RELAXATION FROM CAPACITIVE TO RESISTIVE FIELD DIVISION IN A TWO-LAYER GATE STACK

When a voltage step is applied to two leaky dielectric layers in series, the permittivities set the first division of the field and the conductivities set the last. The passage between them is a single exponential. This guide derives the two divisions, the time constant and the charge that collects at the interface. At each "Predict" stop, cover the lines below and write down your own answer first.

1. PREMISES AND CONVENTIONS

Two flat layers lie between two parallel electrodes. The x axis points from layer 1 to layer 2, perpendicular to the layers. Layer 1 has thickness d₁, permittivity ε₁ and conductivity σ₁; layer 2 has d₂, ε₂ and σ₂. Each permittivity is absolute, that is, the relative permittivity times ε₀. The premises are:

(a) All quantities depend on x and on the time t alone.
(b) The electric field is the negative gradient of a potential at each instant.
(c) Each layer is homogeneous, with displacement εE and conduction current density σE. The values ε and σ are positive and depend neither on field nor on time.
(d) The electrodes supply and accept the current that this ohmic law requires.
(e) Before t = 0 the voltage is zero and there is no free charge in the layers or at their interface.
(f) At t = 0 the voltage across the two layers steps from zero to U > 0 and then stays constant. The electrode beside layer 1 is the positive one.

A field E is counted positive when it points along +x. The free charge per unit area at the interface is called Q.

2. THE FIELD IS UNIFORM INSIDE EACH LAYER

Predict: could free charge build up in the interior of a layer while current flows through it?

Let ρ be the free charge density inside one layer. Charge conservation gives

∂ρ/∂t = −∂(σE)/∂x.

Since σ is constant within the layer, the right side is −σ ∂E/∂x. Gauss's law, with ε constant, gives ∂E/∂x = ρ/ε. Therefore

∂ρ/∂t = −(σ/ε) ρ,  so  ρ(x, t) = ρ(x, 0) e^(−σt/ε).

By premise (e), ρ(x, 0) = 0, and the interior stays free of charge. Gauss's law then gives ∂E/∂x = 0. Layer 1 has one field E₁(t), and layer 2 has one field E₂(t). This argument places no condition on the applied voltage, so it also covers a voltage that changes with time.

The interface is different: σ and ε jump there, and the step from ∂(σE)/∂x to σ ∂E/∂x is not available. That is where charge can collect.

3. TWO CONDITIONS FIX THE TWO FIELDS

Predict: which two equations connect E₁ and E₂ with the voltage and the interface charge?

The first is the sum of the voltage drops. If the voltage at some instant is u(t), integrating the field across the stack gives

d₁E₁ + d₂E₂ = u.   (1)

The second is Gauss's law for a thin box around the interface. The displacement leaving on the side of layer 2, minus that entering from layer 1, equals the enclosed charge per area:

ε₂E₂ − ε₁E₁ = Q.   (2)

To solve for E₁, multiply (1) by ε₂ and (2) by d₂, then subtract. The E₂ terms cancel:

(ε₂d₁ + ε₁d₂) E₁ = ε₂u − d₂Q.

To solve for E₂, multiply (1) by ε₁ and (2) by d₁, then add. The E₁ terms cancel:

(ε₁d₂ + ε₂d₁) E₂ = ε₁u + d₁Q.

The same bracket appears twice. Call it

P = ε₁d₂ + ε₂d₁.

Then

E₁ = (ε₂u − d₂Q)/P,  E₂ = (ε₁u + d₁Q)/P.   (3)

The signs have a direct reading. Positive interface charge sends field lines away from itself on both sides. In layer 2 these point along +x and raise E₂; in layer 1 they point along −x and lower E₁.

At a given voltage, the state of the stack is thus described by one number, Q. The remaining task is to find how Q changes.

4. THE BALANCE OF INTERFACE CHARGE

Predict: write dQ/dt in terms of the two conduction currents. Which of them carries the plus sign?

Conduction in layer 1 brings charge to the interface at the rate σ₁E₁ per area. Conduction in layer 2 removes it at the rate σ₂E₂. Hence

dQ/dt = σ₁E₁ − σ₂E₂.   (4)

Insert (3):

dQ/dt = [σ₁(ε₂u − d₂Q) − σ₂(ε₁u + d₁Q)]/P.

Collect the terms in u and those in Q:

dQ/dt = [(σ₁ε₂ − σ₂ε₁) u − (σ₁d₂ + σ₂d₁) Q]/P.

Two more abbreviations make this easier to read:

S = σ₁d₂ + σ₂d₁,  K = σ₁ε₂ − σ₂ε₁.

The balance becomes

dQ/dt + (S/P) Q = (K/P) u.   (5)

Predict: what is the time constant, before solving anything further?

Equation (5) is linear and of first order, with the constant rate S/P multiplying Q. Its time constant is the inverse of that rate:

τ = P/S = (ε₁d₂ + ε₂d₁)/(σ₁d₂ + σ₂d₁).   (6)

The units agree. P is a permittivity times a length, which is a capacitance. S is a conductivity times a length, which is a conductance. Their ratio is a time.

5. WHAT THE VOLTAGE STEP DOES AT t = 0

Predict: does the interface charge jump when the voltage jumps?

Replace the step by a ramp of duration δ, during which u(t) lies between 0 and U, and let δ shrink afterwards. Multiply (5) by e^(t/τ). The left side becomes the derivative of Q e^(t/τ). Integrating from 0 to δ with Q(0) = 0 gives

Q(δ) = (K/P) ∫₀^δ e^(−(δ−v)/τ) u(v) dv.

The exponential is at most 1 and u is at most U. Therefore

|Q(δ)| ≤ |K| U δ/P.

The right side goes to zero with δ. In the limit of a sudden step, the interface is still uncharged immediately after it:

Q(0⁺) = 0.

The fields do jump. Put Q = 0 and u = U in (3):

E₁(0⁺) = ε₂U/P,  E₂(0⁺) = ε₁U/P,   (7)

E₁(0⁺)/E₂(0⁺) = ε₂/ε₁.

This is the capacitive division. The displacement is the same in both layers, so the layer with the smaller permittivity has the larger field. The conductivities do not enter.

6. THE INTERFACE CHARGES UP

For t > 0 the voltage is constant, u = U, and (5) reads

dQ/dt = −(Q − Q∞)/τ,  with  Q∞ = KU/S.   (8)

Here Q∞ is the value that makes dQ/dt vanish: setting the derivative in (5) to zero gives SQ∞ = KU.

Predict: write the solution that starts from Q = 0.

The difference Q − Q∞ obeys d(Q − Q∞)/dt = −(Q − Q∞)/τ, because Q∞ is constant. It therefore decays exponentially from its initial value −Q∞:

Q(t) = Q∞ (1 − e^(−t/τ)).   (9)

7. THE FIELDS RELAX

Predict: must the two fields have the same time constant as Q?

At constant voltage, (3) makes each field a constant plus a multiple of Q. Each therefore follows the same exponential. What remains is to find the final values.

For layer 1, insert Q∞ into (3):

E₁(∞) = (ε₂U − d₂KU/S)/P = U (ε₂S − d₂K)/(PS).

Expand the bracket:

ε₂S − d₂K = ε₂σ₁d₂ + ε₂σ₂d₁ − d₂σ₁ε₂ + d₂σ₂ε₁
 = σ₂(ε₂d₁ + ε₁d₂)
 = σ₂P.

The factor P cancels, and E₁(∞) = σ₂U/S.

For layer 2,

E₂(∞) = (ε₁U + d₁KU/S)/P = U (ε₁S + d₁K)/(PS),

ε₁S + d₁K = ε₁σ₁d₂ + ε₁σ₂d₁ + d₁σ₁ε₂ − d₁σ₂ε₁
 = σ₁(ε₁d₂ + ε₂d₁)
 = σ₁P.

Again P cancels. The final fields are

E₁(∞) = σ₂U/S,  E₂(∞) = σ₁U/S,   (10)

E₁(∞)/E₂(∞) = σ₂/σ₁.

This is the resistive division. In the steady state the conduction current is the same in both layers, σ₁E₁ = σ₂E₂, and the less conductive layer has the larger field. The permittivities have dropped out.

Joining the initial and final values by the exponential gives the complete result for t > 0:

E₁(t) = σ₂U/S + (ε₂U/P − σ₂U/S) e^(−t/τ),   (11)
E₂(t) = σ₁U/S + (ε₁U/P − σ₁U/S) e^(−t/τ),   (12)

with τ = P/S.

The fraction of the change completed at time t is the same for both fields and for the charge:

f(t) = 1 − e^(−t/τ).

Solving for the time needed to complete a fraction f gives

t = τ ln[1/(1 − f)].   (13)

For nine tenths of the change, t = τ ln 10.

8. WHICH LAYER GAINS FIELD?

Predict: does the field in layer 2 rise or fall after the step? Is it enough to know which layer conducts better?

From (3), the total change of E₂ after the step is

E₂(∞) − E₂(0⁺) = d₁Q∞/P = d₁KU/(PS).

Since d₁, U, P and S are positive, the sign is that of K = σ₁ε₂ − σ₂ε₁. Divide K by σ₁σ₂, which is positive:

K/(σ₁σ₂) = ε₂/σ₂ − ε₁/σ₁ = τ₂ − τ₁.

Here τ₁ = ε₁/σ₁ and τ₂ = ε₂/σ₂ are the decay times of charge inside the separate layers, met in section 2. So E₂ rises when τ₂ > τ₁ and falls when τ₂ < τ₁. Comparing the conductivities alone does not settle the matter; the permittivities count as well.

Because d₁E₁ + d₂E₂ stays equal to U, a rise in one field requires a fall in the other. The layer with the longer decay time gains field.

Predict: where does τ lie relative to τ₁ and τ₂?

Write ε₁ = σ₁τ₁ and ε₂ = σ₂τ₂ in (6):

τ = (σ₁d₂ τ₁ + σ₂d₁ τ₂)/(σ₁d₂ + σ₂d₁).

This is an average of τ₁ and τ₂ with positive weights. It lies between them, or equals both if they are equal. In the case of equality K = 0, no interface charge forms, and the fields keep their initial values: the capacitive and resistive divisions then coincide.

9. A CHECK THROUGH THE TOTAL CURRENT

The total current density in a layer is the sum of its conduction and displacement parts, σE + ε dE/dt.

Predict: how do the total currents in the two layers compare during the relaxation?

Differentiate (2) and set the result equal to (4):

ε₂ dE₂/dt − ε₁ dE₁/dt = σ₁E₁ − σ₂E₂.

Rearranged, this is

σ₁E₁ + ε₁ dE₁/dt = σ₂E₂ + ε₂ dE₂/dt.

The totals are equal at each t > 0, although the conduction parts differ while Q changes. The explicit fields must respect this, which tests their factors and signs.

For layer 1, the coefficient of the exponential in (11) is E₁(0⁺) − E₁(∞) = d₂Q∞/P = d₂KU/(PS). Differentiation multiplies the exponential by −1/τ, so its coefficient in the total current is (σ₁ − ε₁/τ) d₂KU/(PS). With 1/τ = S/P,

σ₁ − ε₁/τ = (σ₁P − ε₁S)/P
 = (σ₁ε₁d₂ + σ₁ε₂d₁ − ε₁σ₁d₂ − ε₁σ₂d₁)/P
 = d₁K/P.

The total current density from layer 1 is therefore

J(t) = σ₁σ₂U/S + [d₁d₂K²U/(P²S)] e^(−t/τ).   (14)

For layer 2, the coefficient of the exponential in (12) is −d₁KU/(PS), and

σ₂ − ε₂/τ = (σ₂P − ε₂S)/P
 = (σ₂ε₁d₂ + σ₂ε₂d₁ − ε₂σ₁d₂ − ε₂σ₂d₁)/P
 = −d₂K/P.

The two minus signs cancel in the product, and (14) results once more.

Predict: can the current in the external circuit rise during the relaxation?

K appears squared in (14), so the coefficient of the exponential is never negative. For K ≠ 0 the current falls towards σ₁σ₂U/S, whichever layer gains field. For K = 0 it is constant. The direction of the current transient therefore does not tell which layer gains field.

10. THE SAME TIME CONSTANT FROM A CIRCUIT

Per unit area, each layer is a capacitance C = ε/d in parallel with a conductance g = σ/d. The two layers are in series.

Predict: is the time constant set by the series capacitance or by the sum C₁ + C₂?

Consider the potential of the interface while both electrode potentials are held fixed. A small shift w of this potential changes the interface charge by (C₁ + C₂)w, since the voltage across each capacitance changes by w in magnitude. The same shift changes the current leaving the interface by (g₁ + g₂)w. Charge balance gives

(C₁ + C₂) dw/dt = −(g₁ + g₂) w,

and hence

τ = (C₁ + C₂)/(g₁ + g₂) = (ε₁/d₁ + ε₂/d₂)/(σ₁/d₁ + σ₂/d₂).

Multiplying numerator and denominator by d₁d₂ returns (6). Seen from the interface at fixed voltage, the two layers act in parallel. This explains why each permittivity and each conductivity in (6) is multiplied by the thickness of the other layer.

11. NUMERICAL ILLUSTRATION: A MODEL OF ZrO₂ ON SiON AT ROOM TEMPERATURE

Layer 1 represents ZrO₂ next to the positive gate, and layer 2 represents SiON next to the other electrode. The thicknesses are d₁ = 4 nm and d₂ = 1 nm, and the voltage across the two layers is U = 1 V.

The material parameters are assumed model values for room temperature: relative permittivities 20 for layer 1 and 5 for layer 2, and conductivities σ₁ = 10⁻¹² A/(V cm) and σ₂ = 10⁻¹³ A/(V cm). The results below belong to this model.

Predict: which field rises after the step?

The separate decay times are τ₁ = ε₁/σ₁ = 1.77 s and τ₂ = ε₂/σ₂ = 4.43 s. Layer 2 has the longer one, so the field in the SiON layer rises and that in the ZrO₂ layer falls.

Equation (6) gives τ = 2.53 s, which lies between the two. By (13), nine tenths of the change is complete after 5.83 s.

Equations (7), (10), (11) and (12) give the fields:

Immediately after the step: E₁ = 0.125 V/nm, E₂ = 0.500 V/nm.
After 1 s: E₁ = 0.108 V/nm, E₂ = 0.570 V/nm.
After 10 s: E₁ = 0.0725 V/nm, E₂ = 0.710 V/nm.
In the steady state: E₁ = 0.0714 V/nm, E₂ = 0.714 V/nm.

The ratio E₂/E₁ moves from 4 to 10, that is, from ε₁/ε₂ to σ₁/σ₂. The final interface charge is positive and corresponds to 1.18 × 10¹³ elementary charges per cm².

When does the stack pass from the capacitive to the resistive division? The plot shows both fields against the time after the step, on a logarithmic time axis, for U = 1 V, d₁ = 4 nm, d₂ = 1 nm and the assumed material values above. Each field leaves its initial plateau and settles on its final one within the same span of time around τ = 2.53 s, with E₂ rising and E₁ falling.

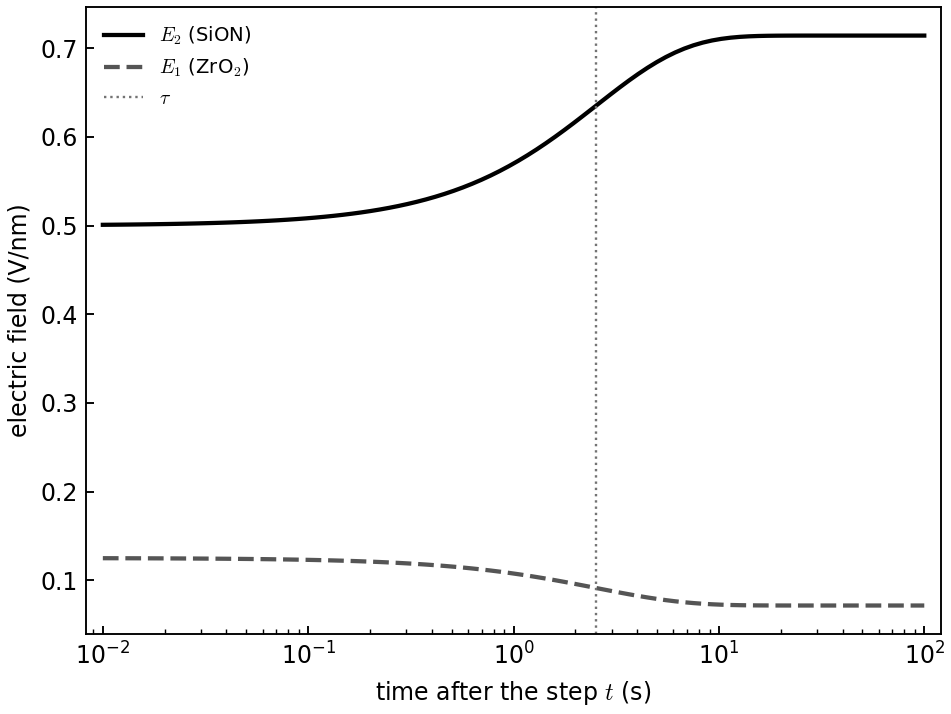

For a stress test on this model stack, the duration matters as well as the voltage. A stress of 1 s completes 32.7 percent of the field change, and one of 10 s completes 98.1 percent. At the same applied voltage, the longer stress ends with the higher field in the SiON layer.